Appendix A. Mass tensor of a film cut at any surface orientation

A.1 Premises and conventions

A film of thickness d has the unit surface normal n, and z is the coordinate along n. The unit vectors e₁ and e₂ complete an orthonormal frame. One conduction valley is an ellipsoid of revolution with unit axis a, longitudinal mass m_l and transverse mass m_t. With the wavevector K measured from the valley minimum, its energy is

E = (ħ²/2) K·W·K,   W = (1/m_t) 1 + (1/m_l − 1/m_t) a aᵀ.   (A1)

W is the inverse-mass tensor. Its inverse is the mass tensor

M = m_t 1 + (m_l − m_t) a aᵀ,   det M = m_l m_t².   (A2)

In the film frame, each tensor splits into an in-plane 2×2 block, an in-plane vector and a normal element:

W: block W_par, vector w with w_i = e_i·W·n, element W_nn = n·W·n;
M: block M_par, vector u with u_i = e_i·M·n, element M_nn = n·M·n.

The envelope function obeys the effective-mass equation with K → −i∇ and constant W. It vanishes at the faces z = 0 and z = d, the potential between them is flat, and each valley is treated separately. Energies are counted from the bulk valley minimum. Densities of states include the spin factor 2.

The numerical case is a model germanium-on-insulator film with (001) faces and L valleys along the ⟨111⟩ directions. Opposite L points differ by a reciprocal lattice vector, which leaves four valleys. The masses are assumed parameters, m_l = 1.6 m₀ and m_t = 0.08 m₀, where m₀ is the free-electron mass. The thickness is d = 8 nm and the temperature is 300 K. All numbers below are results of this model.

A.2 An attempt that is wrong

The following argument and its confinement mass are wrong.

Since the velocity is v = ħW·K, the kinetic energy can be written as

E = ½ v·M·v.

For motion across the film, put v = v_n n. Then E = ½ (n·M·n) v_n², and the confinement mass is read off as

m_z = n·M·n   (wrong).   (A3)

For motion along the film, put v_n = 0. The energy becomes ½ v_par·M_par·v_par, so the in-plane mass tensor is M_par and the density-of-states mass is m_d = √(det M_par).

On a (001) film, every L valley has (a·n)² = 1/3. Equation (A3) gives

m_z = (m_l + 2m_t)/3 = 0.587 m₀   (wrong).

The in-plane projection of a has squared length 2/3. The principal values of M_par are therefore m_t and (2m_l + m_t)/3, which gives m_d = 0.296 m₀. With the hard-wall levels E_j = ħ²π²j²/(2m_z d²), the lowest subband would lie at 10.0 meV (wrong).

A.3 The symptom: a thick film with too many states

At fixed energy E, the number of states per volume in the film must tend to the bulk number as d → ∞. This is Weyl's law for hard walls.

A subband with density-of-states mass m_d has m_d/(πħ²) states per area and energy. Per valley, the film therefore holds

N_film(E) = (1/d) Σ_j [m_d/(πħ²)] (E − E_j)

states per volume below E, where the sum runs over E_j < E. The values q = πj/d have spacing π/d. For d → ∞ the sum becomes an integral:

N_film → [m_d/(π²ħ²)] ∫₀^Q (E − ħ²q²/2m_z) dq,   Q = √(2m_z E)/ħ,

N_film → m_d √m_z (2E)^(3/2)/(3π²ħ³).   (A4)

In the bulk, the surface of energy E encloses the volume (4π/3)(2E)^(3/2)√(det M)/ħ³ in K space. Multiplication by 2/(2π)³ gives

N_bulk = √(m_l m_t²) (2E)^(3/2)/(3π²ħ³).   (A5)

Equality of (A4) and (A5) requires

m_z m_d² = m_l m_t².   (A6)

The attempt gives N_film/N_bulk = 2.24 in the thick-film limit instead of 1. At least one of its two masses is wrong.

A.4 The faulty line

The faulty line is (A3), and the fault enters with the choice v = v_n n. From ħK = M·v, this choice gives the wavevector components

K_n = M_nn v_n/ħ,   k = u v_n/ħ,

where k is the in-plane wavevector. If u ≠ 0, k reverses when v_n reverses. The film is translation-invariant along its faces, so reflection at a face conserves k. A standing wave built from the two velocities ±v_n n is therefore impossible when u ≠ 0.

The quantity held fixed during motion across the film is k, not the in-plane velocity. At k = 0 the energy (A1) reduces to (ħ²/2) W_nn K_n². Hence the inverse tensor must be projected first, and the resulting number inverted afterwards:

1/m_z = n·W·n.   (A7)

The in-plane half of the attempt needs a separate proof, because it used a condition on velocity as well. The derivation below supplies it.

A.5 The mended derivation

Write r for the in-plane position and K_z = −i∂/∂z. For a plane wave along the film, the Hamiltonian is

H = (ħ²/2) [k·W_par·k + 2(w·k)K_z + W_nn K_z²].   (A8)

The middle term couples motion along and across the film. A phase linear in z removes it. Put

F(r, z) = exp(ik·r) exp(−iβz) φ(z),   β = w·k/W_nn.   (A9)

Acting on φ, K_z is replaced by K_z − β. The terms linear in K_z then have the coefficient 2w·k − 2βW_nn = 0. The terms without K_z add up to

k·W_par·k − 2β(w·k) + β²W_nn = k·W_par·k − (w·k)²/W_nn.

The phase factor has modulus 1, so F vanishes at the faces exactly when φ does. The solutions are φ_j = sin(πjz/d) with j = 1, 2, 3, …, and the energies are

E_j(k) = ħ²π²j²/(2m_z d²) + (ħ²/2) k·Q_par·k,   (A10)

1/m_z = n·W·n,   Q_par = W_par − w wᵀ/(n·W·n).   (A11)

Q_par is the in-plane inverse-mass tensor. To find its inverse, take two blocks of the identity M·W = 1:

M_par W_par + u wᵀ = 1,   M_par w + u W_nn = 0.

The second gives u = −M_par w/W_nn. Inserted into the first, it yields

M_par (W_par − w wᵀ/W_nn) = 1,   hence Q_par⁻¹ = M_par.   (A12)

The in-plane mass tensor is thus the in-plane block of M, as the attempt had it. The velocity argument works here because φ_j is real: the mean of K_z in the state (A9) is −β, and the mean normal velocity is ħ(w·k − βW_nn) = 0.

The density-of-states mass follows from the block determinant det W = W_nn det Q_par:

m_d = √(det M_par) = √(m_l m_t²/m_z).   (A13)

This satisfies (A6), so the thick film now has the bulk number of states.

With c = a·n, the confinement mass of the ellipsoid is

1/m_z = c²/m_l + (1 − c²)/m_t.   (A14)

A.6 The (001) film

For c² = 1/3, equation (A14) gives

m_z = 3m_l m_t/(2m_l + m_t) = 0.117 m₀.   (A15)

All four valleys share this value, and in this model they share one ladder of subbands. For the valleys along [1, 1, 1] and [1, 1, −1], the in-plane mass is (2m_l + m_t)/3 = 1.09 m₀ along [1, 1, 0] and m_t = 0.08 m₀ along [1, −1, 0]. For the other two valleys, these directions are exchanged. Each valley has m_d = 0.296 m₀.

A.7 Size of the error

The factor by which (A3) misstates the confinement mass is

ρ = (n·M·n)(n·W·n) = 1 + c²(1 − c²)(m_l − m_t)²/(m_l m_t).   (A16)

The second term is never negative. The wrong mass is therefore never too small, and the wrong subband energies are never too high. For m_l ≠ m_t, the error vanishes if n lies along the valley axis or perpendicular to it, and at no other orientation.

A (111) film shows how a partial check can miss the error. Its valley along the normal has c² = 1 and ρ = 1. Its three oblique valleys have c² = 1/9, and with the assumed masses ρ = 2.78. A check on the valley along the normal alone would pass (A3).

The confinement mass m_z is plotted on a logarithmic scale against c², from (A14) and from the wrong (A3), with m_l = 1.6 m₀ and m_t = 0.08 m₀ held fixed. The two curves meet only at c² = 0 and c² = 1, and the vertical gap between them is the factor ρ. Both marked orientations, the oblique valleys of the (111) film and the valleys of the (001) film, lie where the curves are clearly apart.

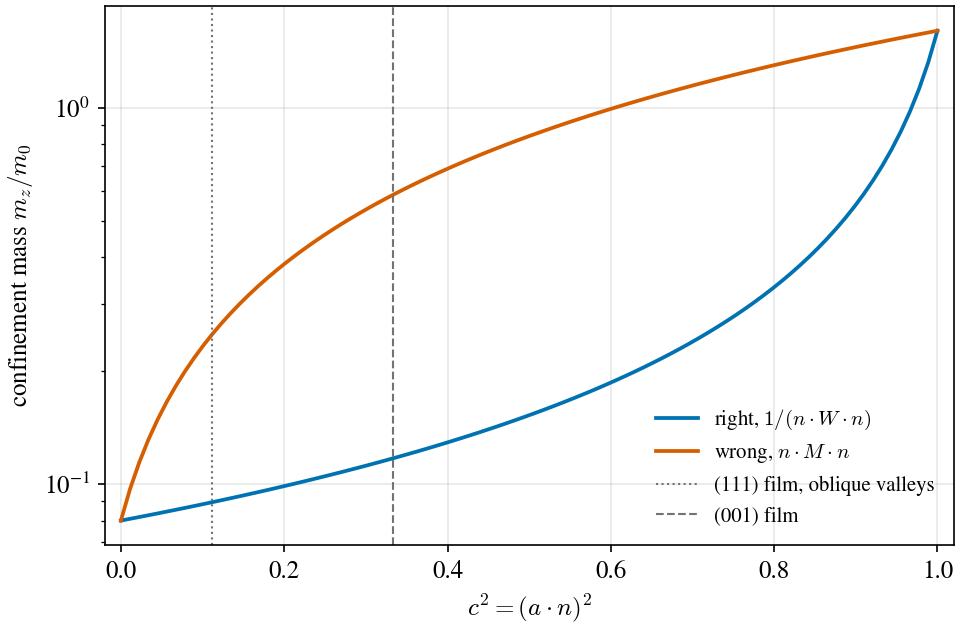

For the (001) film, the results are:

Confinement mass: right 0.117 m₀, wrong 0.587 m₀, ratio ρ = 5.01.
Lowest subband: right 50.2 meV, wrong 10.0 meV.
Error of the lowest subband: −40.2 meV.

The ratio ρ does not depend on d, whereas the energy error scales as 1/d².

The error carries over to the electron density. Integrating the constant density of states of each subband with the Fermi function gives, for four valleys and Fermi level μ,

N_s = 4 [m_d k_B T/(πħ²)] Σ_j ln{1 + exp[(μ − E_j)/(k_B T)]},   (A17)

where E_j is the subband minimum. Put μ at the bulk valley minimum, μ = 0, and carry the sum to j = 40. The right confinement mass gives N_s = 1.72 × 10¹² cm⁻². The wrong one, with the same m_d, gives 9.49 × 10¹² cm⁻², which is too large by a factor of 5.52.

The error takes another form if the wrong m_z is inserted into √(m_l m_t²/m_z). Condition (A6) then holds by construction, and the state count no longer reveals the fault. The density-of-states mass becomes 0.132 m₀ instead of 0.296 m₀, too small by the factor √ρ = 2.24. The comparison with √(det M_par) exposes this version, because (A12) fixes the in-plane masses without using m_z.